1. Start with the grey curve in (a), the dipole integrand in length form for an electron passing from an s wave $u_1$ to a p wave $u_2$, both in the continuum of a model ion with a local potential. Its swings grow with $r$ because the waves keep their amplitude while the operator contributes a factor $r$.

2. Next, the green curve. Its crests are about 32 bohr apart, close to $2\pi/(k_1-k_2)=31.4$ bohr. A product of two sine-like waves contains their difference and sum wavenumbers, here 0.2 and 1.8 bohr$^{-1}$, and the sum supplies the fast ripple.

3. At the green crest near 82 bohr, the grey ripple runs between roughly zero and twice the green height. The two parts therefore have equal amplitude.

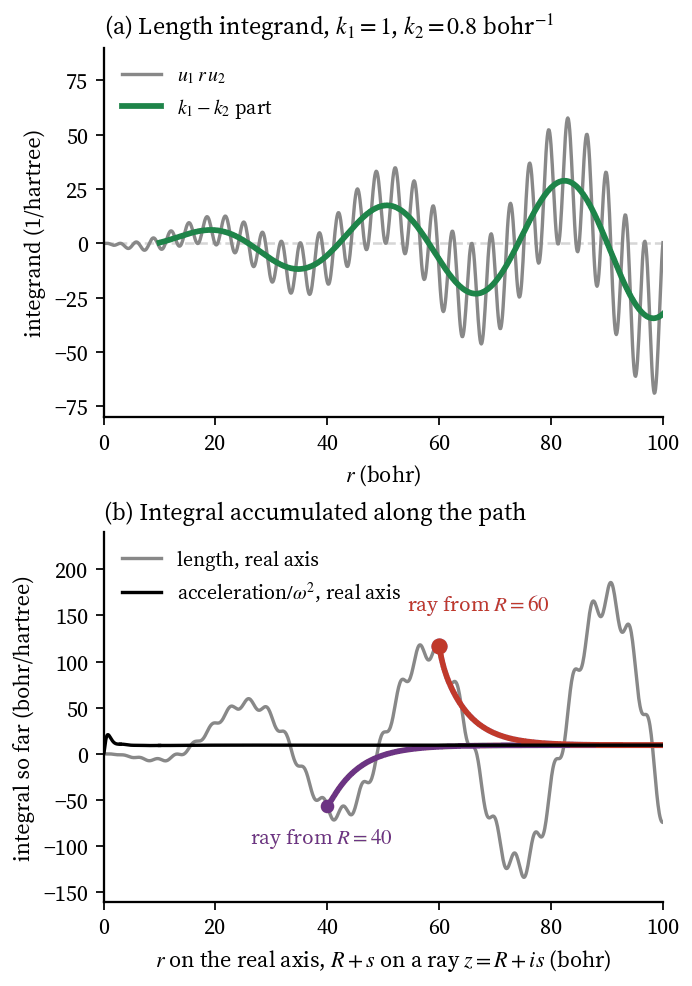

4. In the grey curve of (b), the running integral, that equality is gone. Integration divides each oscillation by its wavenumber, so the slow part gains a factor $1.8/0.2=9$ over the fast one. Stopping at a finite radius mostly samples the phase of the slow swing; even the sign depends on where you stop.

5. The swing nevertheless has a centre. Average the crests near 57 and 91 bohr, then average the result with the trough near 75. The linear growth largely cancels, leaving a small positive number. This centre is what the integral means once it is defined with a damping factor $e^{-\epsilon r}$ and $\epsilon\to0^+$.

6. The coloured curves reach that value without damping. At each dot the path leaves the real axis and climbs along $z=R+is$, where $e^{i(k_1-k_2)z}$ shrinks as $e^{-0.2s}$. After 10 bohr a factor $e^{-2}\approx1/7$ remains. Check it on the red curve: compare its height above the final level at 60 and at 70 on the axis. The sum part dies nine times faster. Splitting comes first, since the unsplit product also contains exponentials that grow along this path.

7. The dots lie on opposite sides of zero, yet both curves end at the same level. Each ray supplies exactly what its real-axis piece lacks: the separated terms are analytic outside the core, so Cauchy's theorem makes the total independent of $R$.

8. Last, the black curve. It replaces $r$ by the force factor $V'(r)$ and divides by $\omega^2$, with $\omega=(k_1^2-k_2^2)/2$ in atomic units. It overshoots near 1 bohr and is close to its final level within a few bohr, where the grey integral has barely left zero. The $1/r^2$ tail of $V'$ suppresses the distant oscillations.

9. Black and coloured curves meet because, for $\omega\neq0$ and one local potential shared by both waves, the two integrands differ by a total derivative, which the damped limit removes. One matrix element can thus build up near the core or through huge cancelling swings far outside it. The agreement tests the integration, not the realism of the model ion.